\section*{Spontaneous two-magnon decay in a canted square-lattice antiferromagnet}

\subsection*{1. Premises and conventions}

Spins of length $S$ sit on a square lattice of $N\to\infty$ sites with periodic boundaries. Nearest neighbours couple antiferromagnetically, $J>0$:
\begin{equation}
\mathcal H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j-H\sum_i S_i^{z_0}.
\label{ham}
\end{equation}
\begin{itemize}
\item Each bond is counted once. Spin operators are dimensionless.
\item $H=g\mu_B B>0$ is the field as an energy. The axis $z_0$ points along the spin direction that the field favours.
\item Lengths are in units of the site spacing, so wave vectors are dimensionless.
\item $\varepsilon_{\mathbf k}$ is the magnon energy $\hbar\omega_{\mathbf k}$.
\item The temperature is zero. The order is the two-sublattice canted state, with canting angle $0<\theta<\pi/2$.
\item Magnon interactions are kept to lowest order in $1/S$, and the decaying magnon has small $k$.
\end{itemize}

\subsection*{2. Canting angle and local axes}

Let $\eta_i=\pm1$ label the sublattices. In laboratory components $(x_0,y_0,z_0)$ take
\begin{equation}
\begin{aligned}
\mathbf e^z_i&=(\eta_i\cos\theta,\,0,\,\sin\theta),\\
\mathbf e^x_i&=(-\eta_i\sin\theta,\,0,\,\cos\theta),\\
\mathbf e^y_i&=(0,\,-\eta_i,\,0).
\end{aligned}
\label{axes}
\end{equation}
These are right-handed orthonormal triads, since $\mathbf e^z\times\mathbf e^x=\mathbf e^y$. Classical spins lie along $\mathbf e^z_i$. Neighbours have $\mathbf e^z_i\cdot\mathbf e^z_j=-\cos2\theta$, and there are two bonds per site, so
\begin{equation}
\frac{E_{\rm cl}}{N}=-2JS^2\cos2\theta-HS\sin\theta .
\end{equation}
Setting the derivative to zero gives
\begin{equation}
4JS^2\sin2\theta=HS\cos\theta
\quad\Rightarrow\quad
\sin\theta=\frac{H}{H_s},\qquad H_s=8JS .
\label{cant}
\end{equation}
The second derivative there is $8JS^2\cos^2\theta>0$, so this is a minimum in $\theta$.

The remaining scalar products of neighbouring axes turn \eqref{ham} into
\begin{equation}
\begin{aligned}
\mathcal H={}&J\sum_{\langle ij\rangle}\Big[\cos2\theta\,(S^x_iS^x_j-S^z_iS^z_j)-S^y_iS^y_j\\
&\qquad+\sin2\theta\,(S^z_iS^x_j+S^x_iS^z_j)\Big]
-H\sum_i(\sin\theta\,S^z_i+\cos\theta\,S^x_i),
\end{aligned}
\label{local}
\end{equation}
where the components now refer to local axes. The factor $\eta_i$ has dropped out. Hence \eqref{local} is invariant under every lattice translation, and magnon momentum is conserved modulo reciprocal lattice vectors.

\subsection*{3. Quadratic part: the spectrum}

Use the Holstein--Primakoff bosons $a_i=(x_i+iy_i)/\sqrt2$ with $[x_i,y_j]=i\delta_{ij}$. To leading order in $1/S$,
\begin{equation}
S^x_i=\sqrt S\,x_i,\qquad S^y_i=\sqrt S\,y_i,\qquad
S^z_i=S-n_i,\qquad n_i=\tfrac12(x_i^2+y_i^2-1).
\end{equation}
The coefficient of $n_i$ collects four bonds and the field:
\begin{equation}
4JS\cos2\theta+H\sin\theta=4JS(\cos2\theta+2\sin^2\theta)=4JS .
\end{equation}
Define
\begin{equation}
x_i=\frac1{\sqrt N}\sum_{\mathbf k}x_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_i},\qquad
\gamma_{\mathbf k}=\tfrac12(\cos k_x+\cos k_y),\qquad C=\cos2\theta .
\end{equation}
Then $\sum_{\langle ij\rangle}x_ix_j=2\sum_{\mathbf k}\gamma_{\mathbf k}x_{\mathbf k}x_{-\mathbf k}$, and the same holds for $y$. Up to a constant,
\begin{equation}
\begin{aligned}
\mathcal H_2&=\tfrac12\sum_{\mathbf k}\left(A_{\mathbf k}\,x_{\mathbf k}x_{-\mathbf k}+B_{\mathbf k}\,y_{\mathbf k}y_{-\mathbf k}\right),\\
A_{\mathbf k}&=4JS(1+C\gamma_{\mathbf k}),\qquad B_{\mathbf k}=4JS(1-\gamma_{\mathbf k}).
\end{aligned}
\label{h2}
\end{equation}
Each mode is a harmonic oscillator, with equations of motion $\hbar\dot x_{\mathbf k}=B_{\mathbf k}y_{\mathbf k}$ and $\hbar\dot y_{\mathbf k}=-A_{\mathbf k}x_{\mathbf k}$. Its energy is therefore
\begin{equation}
\varepsilon_{\mathbf k}=\sqrt{A_{\mathbf k}B_{\mathbf k}}=4JS\sqrt{(1-\gamma_{\mathbf k})(1+\gamma_{\mathbf k}\cos2\theta)} .
\label{disp}
\end{equation}
Momentum here is measured from the Goldstone point. Shifting $\mathbf k$ by $(\pi,\pi)$ reverses the sign of $\gamma_{\mathbf k}$ and gives the equivalent form $4JS\sqrt{(1+\gamma_{\mathbf k})(1-\gamma_{\mathbf k}\cos2\theta)}$.

The magnon operators $b_{\mathbf k}$ enter through
\begin{equation}
x_{\mathbf k}=\frac{r_{\mathbf k}}{\sqrt2}\,(b_{\mathbf k}+b^\dagger_{-\mathbf k}),\qquad
y_{\mathbf k}=\frac{1}{i\sqrt2\,r_{\mathbf k}}\,(b_{\mathbf k}-b^\dagger_{-\mathbf k}),\qquad
r_{\mathbf k}=\left(\frac{B_{\mathbf k}}{A_{\mathbf k}}\right)^{1/4}.
\label{modes}
\end{equation}
They preserve $[x_{\mathbf k},y_{-\mathbf k}]=i$. Since $A_{\mathbf k}r_{\mathbf k}^2=B_{\mathbf k}/r_{\mathbf k}^2=\varepsilon_{\mathbf k}$, the terms $bb$ and $b^\dagger b^\dagger$ cancel in \eqref{h2}.

\subsection*{4. Curvature at long wavelength}

Let $\varphi$ be the angle of $\mathbf k$ from a lattice axis, and put
\begin{equation}
t=\tan^2\theta,\qquad f(\varphi)=\frac{k_x^4+k_y^4}{k^4}=\frac{3+\cos4\varphi}{4} .
\end{equation}
Expanding the cosines, and using $1+C=2\cos^2\theta$ and $C/\cos^2\theta=1-t$,
\begin{equation}
\begin{aligned}
1-\gamma_{\mathbf k}&=\frac{k^2}{4}\left(1-\frac{f}{12}k^2+\dots\right),\\
1+C\gamma_{\mathbf k}&=2\cos^2\theta\left(1-\frac{1-t}{8}k^2+\dots\right).
\end{aligned}
\end{equation}
Multiplying the two lines and taking the square root gives
\begin{equation}
\varepsilon_{\mathbf k}=ck\,(1+\alpha k^2+\dots),\qquad
c=2\sqrt2\,JS\cos\theta,\qquad
\alpha(\varphi)=\frac{t-1}{16}-\frac{f(\varphi)}{24} .
\label{alpha}
\end{equation}
The velocity $c$ (an energy in these units) is isotropic. The curvature coefficient $\alpha$ is not.

\subsection*{5. Kinematic threshold}

A magnon $\mathbf k$ can decay into $\mathbf q$ and $\mathbf p=\mathbf k-\mathbf q$ if
\begin{equation}
\Delta\equiv\varepsilon_{\mathbf k}-\varepsilon_{\mathbf q}-\varepsilon_{\mathbf p}=0 .
\end{equation}

\textbf{Products are soft.} For $0<\theta<\pi/2$ we have $|C|<1$, so $1+C\gamma_{\mathbf k}>0$. The energy \eqref{disp} then vanishes at $\mathbf k=0$ alone. As $k\to0$, the conditions $\varepsilon_{\mathbf q},\varepsilon_{\mathbf p}\le\varepsilon_{\mathbf k}$ force both products to small momentum, where \eqref{alpha} applies.

\textbf{Products are nearly collinear.} With \eqref{alpha}, $\Delta=0$ implies $q+p-k=O(k^3)$. Let $\phi$ be the angle between $\mathbf q$ and $\mathbf k$. Then $p^2=(k-q)^2+2kq(1-\cos\phi)$. At a fixed fraction $0<q/k<1$ it follows that $\phi=O(k)$ and
\begin{equation}
p=k-q+\frac{kq}{2(k-q)}\,\phi^2+O(k^5).
\end{equation}
Changing $\alpha$ over angles of order $k$ alters $\Delta$ at order $k^4$ or higher, so one value $\alpha(\varphi)$ serves all three magnons. Because $k^3-q^3-(k-q)^3=3kq(k-q)$,
\begin{equation}
\frac{\Delta}{c}=3\alpha\,kq(k-q)-\frac{kq}{2(k-q)}\,\phi^2
\label{mismatch}
\end{equation}
to order $k^3$. The second term is never positive. Hence:
\begin{itemize}
\item If $\alpha<0$, then $\Delta<0$ and decay is forbidden.
\item If $\alpha>0$, the decay condition is met at $\phi=\pm\phi_0$ with
\begin{equation}
\phi_0=\sqrt{6\alpha}\,(k-q).
\label{phi0}
\end{equation}
\end{itemize}

\textbf{Threshold field.} By \eqref{alpha}, $\alpha(\varphi)>0$ means
\begin{equation}
\tan^2\theta>1+\tfrac23 f(\varphi).
\end{equation}
The function $f$ runs from $\tfrac12$ on the zone diagonals to $1$ on the axes. The diagonals therefore open first, at $\tan^2\theta=\tfrac43$. Since $\sin^2\theta=t/(1+t)$,
\begin{equation}
\boxed{\;H^*=\frac{2}{\sqrt7}\,H_s\;}
\label{hstar}
\end{equation}
or $H^*/H_s=$ 0.756. The axes open last, at $\tan^2\theta=\tfrac53$, that is at $H=\sqrt{5/8}\,H_s$. Above that field long-wavelength magnons of every direction can decay.

The threshold condition $\alpha(\varphi)>0$ can be read off from the curvature coefficient \eqref{alpha}, plotted against $H/H_s$ for $\mathbf k$ along a zone diagonal ($f=\tfrac12$) and along a lattice axis ($f=1$). Both curves rise with the field, and the diagonal one crosses zero first, at $H^*$. Between the two crossings long-wavelength magnons can decay along the diagonals but not along the axes.

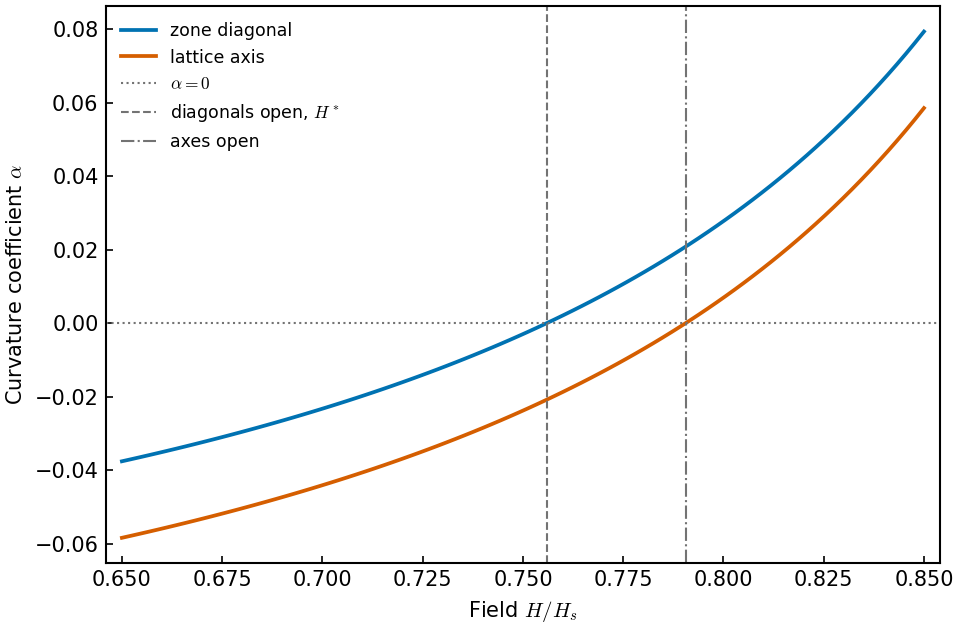

\subsection*{6. Cubic vertex}

Terms of \eqref{local} that are odd in $S^x$ come from the $\sin2\theta$ coupling and from the field. Insert $S^z=S-n$. The part without $n$ is
\begin{equation}
(4JS\sin2\theta-H\cos\theta)\sum_iS^x_i=0
\end{equation}
by \eqref{cant}. This removes the whole operator $S^x_i$, including the cubic terms in its boson expansion. With $\boldsymbol\delta$ running over the four neighbours, what remains is
\begin{equation}
\begin{aligned}
\mathcal H_3&=-J\sqrt S\,\sin2\theta\sum_i n_i\sum_{\boldsymbol\delta}x_{i+\boldsymbol\delta}\\
&\to-\frac{2J\sqrt S\,\sin2\theta}{\sqrt N}\sum_{\mathbf k_1+\mathbf k_2+\mathbf k_3=0}\gamma_3\,(x_1x_2+y_1y_2)\,x_3 .
\end{aligned}
\label{h3}
\end{equation}
The arrow drops terms linear in the bosons. Such terms, including those produced by normal ordering, cannot turn one magnon into two different ones.

\textbf{Matrix element.} Take $\mathbf q\ne\mathbf p$ and sum the six assignments of $b_{\mathbf k}$, $b^\dagger_{\mathbf q}$, $b^\dagger_{\mathbf p}$ to the three factors in \eqref{h3}. By \eqref{modes}, a factor $y$ carries opposite signs for creation and annihilation. Thus
\begin{equation}
\langle\mathbf q,\mathbf p|\mathcal H_3|\mathbf k\rangle=-\frac{2J\sqrt S\,\sin2\theta}{\sqrt N}\,\Phi,
\end{equation}
\begin{equation}
\Phi=\frac1{\sqrt2}\left[(\gamma_k+\gamma_q+\gamma_p)\,r_kr_qr_p+\frac{\gamma_qr_q^2+\gamma_pr_p^2-\gamma_kr_k^2}{r_kr_qr_p}\right].
\label{phi}
\end{equation}

\textbf{Cancellation on the energy shell.} From \eqref{modes}, $r^2=\varepsilon/A$ and $r^4=(1-\gamma)/(1+C\gamma)$. Moreover
\begin{equation}
\frac{\gamma}{1+C\gamma}=\frac1{1+C}-\frac{1-\gamma}{(1+C)(1+C\gamma)} .
\end{equation}
Multiplying by $\varepsilon/(4JS)=r^2(1+C\gamma)$ gives
\begin{equation}
\gamma r^2=\frac{\varepsilon}{4JS(1+C)}-\frac{1+C\gamma}{1+C}\,r^6 .
\label{ident}
\end{equation}
In the numerator of \eqref{phi} the first terms add up to a multiple of $\varepsilon_q+\varepsilon_p-\varepsilon_k=0$. In the second terms the prefactor tends to 1 as $k\to0$, and
\begin{equation}
r_k^2\to\rho k,\qquad \rho=\frac1{2\sqrt2\cos\theta} .
\end{equation}
With $k=q+p$ to leading order, the numerator becomes
\begin{equation}
r_k^6-r_q^6-r_p^6\to\rho^3(k^3-q^3-p^3)=3\rho^3kqp=3(r_kr_qr_p)^2 .
\end{equation}
Both terms in the bracket of \eqref{phi} thus tend to $3r_kr_qr_p$, and
\begin{equation}
\Phi\to3\sqrt2\,\rho^{3/2}\sqrt{kqp} .
\label{phiasym}
\end{equation}
Squaring the matrix element and inserting $\rho$ gives
\begin{equation}
|\langle\mathbf q,\mathbf p|\mathcal H_3|\mathbf k\rangle|^2=\frac{G}{N}\,kqp,\qquad
G=72J^2S\sin^2(2\theta)\,\rho^3=9\sqrt2\,J^2S\,\frac{\sin^2\theta}{\cos\theta} .
\label{g}
\end{equation}

\subsection*{7. Decay rate}

Let $W$ be the probability per unit time that the magnon decays, and define $\Gamma=\hbar W/2$, so that the amplitude falls as $e^{-\Gamma\tau/\hbar}$ with time $\tau$. Fermi's golden rule applies because the final states form a continuum for $N\to\infty$. The pairs $(\mathbf q,\mathbf p)$ and $(\mathbf p,\mathbf q)$ are the same state, which gives a factor $\tfrac12$ in an unrestricted sum:
\begin{equation}
\Gamma_{\mathbf k}=\frac{\hbar}{2}\cdot\frac{2\pi}{\hbar}\cdot\frac12\sum_{\mathbf q}|\langle\mathbf q,\mathbf p|\mathcal H_3|\mathbf k\rangle|^2\,\delta(\Delta)
=\frac{\pi G}{2}\int\frac{d^2q}{(2\pi)^2}\,kqp\,\delta(\Delta).
\end{equation}
At $\phi=\pm\phi_0$, \eqref{mismatch} and \eqref{phi0} give $|\partial\Delta/\partial\phi|=ckq\sqrt{6\alpha}$. Two roots contribute:
\begin{equation}
\int d\phi\,\delta(\Delta)=\frac{2}{ckq\sqrt{6\alpha}} .
\end{equation}
Using $p=k-q$ in the smooth factor,
\begin{equation}
\Gamma_{\mathbf k}=\frac{\pi G}{2}\cdot\frac{1}{4\pi^2}\cdot\frac{2}{c\sqrt{6\alpha}}\int_0^k q(k-q)\,dq
=\frac{G\,k^3}{24\pi c\sqrt{6\alpha}} .
\end{equation}
From \eqref{alpha} and \eqref{g}, $G/c=\tfrac92J\tan^2\theta$. The result, for fixed $\alpha(\varphi)>0$ and $k\to0$, is
\begin{equation}
\boxed{\;\Gamma_{\mathbf k}=\frac{3J}{16\pi}\,\frac{\tan^2\theta}{\sqrt{6\alpha(\varphi)}}\;k^3\;}
\label{rate}
\end{equation}
For $\alpha(\varphi)<0$ this decay channel is closed and contributes nothing.

\subsection*{8. Power law in $d$ dimensions}

Take $d\ge2$, a unit cell of volume 1, an isotropic spectrum $ck(1+\alpha k^2)$ with $\alpha>0$, and a squared matrix element $Gkqp/N$. The mismatch \eqref{mismatch} is unchanged. The measure near the forward direction is $A_{d-1}q^{d-1}\phi^{d-2}\,dq\,d\phi$ with $\phi>0$. Here $A_{d-1}$ is the area of the unit sphere in $d-1$ dimensions, with $A_1=2$. The angular integral is
\begin{equation}
\int_0 d\phi\,\phi^{d-2}\delta(\Delta)=\frac{\phi_0^{d-2}}{ckq\sqrt{6\alpha}}
=\frac{(6\alpha)^{(d-3)/2}(k-q)^{d-2}}{ckq} .
\end{equation}
Multiplying by $kq(k-q)\,q^{d-1}$ and integrating over $q$,
\begin{equation}
\Gamma_k=\frac{\pi G A_{d-1}}{2(2\pi)^d c}\,(6\alpha)^{(d-3)/2}\int_0^k q^{d-1}(k-q)^{d-1}dq\;\propto\;k^{2d-1},
\end{equation}
since the substitution $q=sk$ leaves the integral as $k^{2d-1}$ times the Beta function $\mathrm B(d,d)$. For $d=2$, $\mathrm B(2,2)=\tfrac16$ restores the $k^3$ law above.

\subsection*{9. Numerical illustration: a model $S=\tfrac12$ layer}

Consider a model insulating layer with one $S=\tfrac12$ moment per square-lattice site, an assumed exchange $J=$ 1.5 meV and an assumed $g$ factor of 2. The formulas of leading order in $1/S$ are evaluated at $S=\tfrac12$.

\begin{itemize}
\item Saturation, from \eqref{cant}: $H_s=$ 6.00 meV, or $B_s=$ 51.8 T.
\item Decay threshold, from \eqref{hstar}: $B^*=$ 39.2 T.
\item Chosen field: $B=$ 46 T, so $H/H_s=$ 0.888 and $\theta=$ 62.6 degrees. This lies above the threshold for every direction.
\end{itemize}

Take a magnon on the zone diagonal, $f=\tfrac12$, with $k=$ 0.3 in units of the inverse site spacing.
\begin{itemize}
\item Curvature, from \eqref{alpha}: $\alpha=$ 0.149.
\item Energy, from the two terms in \eqref{alpha}: $\varepsilon_{\mathbf k}=$ 0.297 meV.
\item Damping, from \eqref{rate}: $\Gamma_{\mathbf k}=$ 9.50 $\mu$eV.
\item Mean lifetime: $1/W=\hbar/(2\Gamma_{\mathbf k})=$ 34.6 ps.
\end{itemize}
The ratio $\Gamma_{\mathbf k}/\varepsilon_{\mathbf k}$ is 0.0320 for this model layer.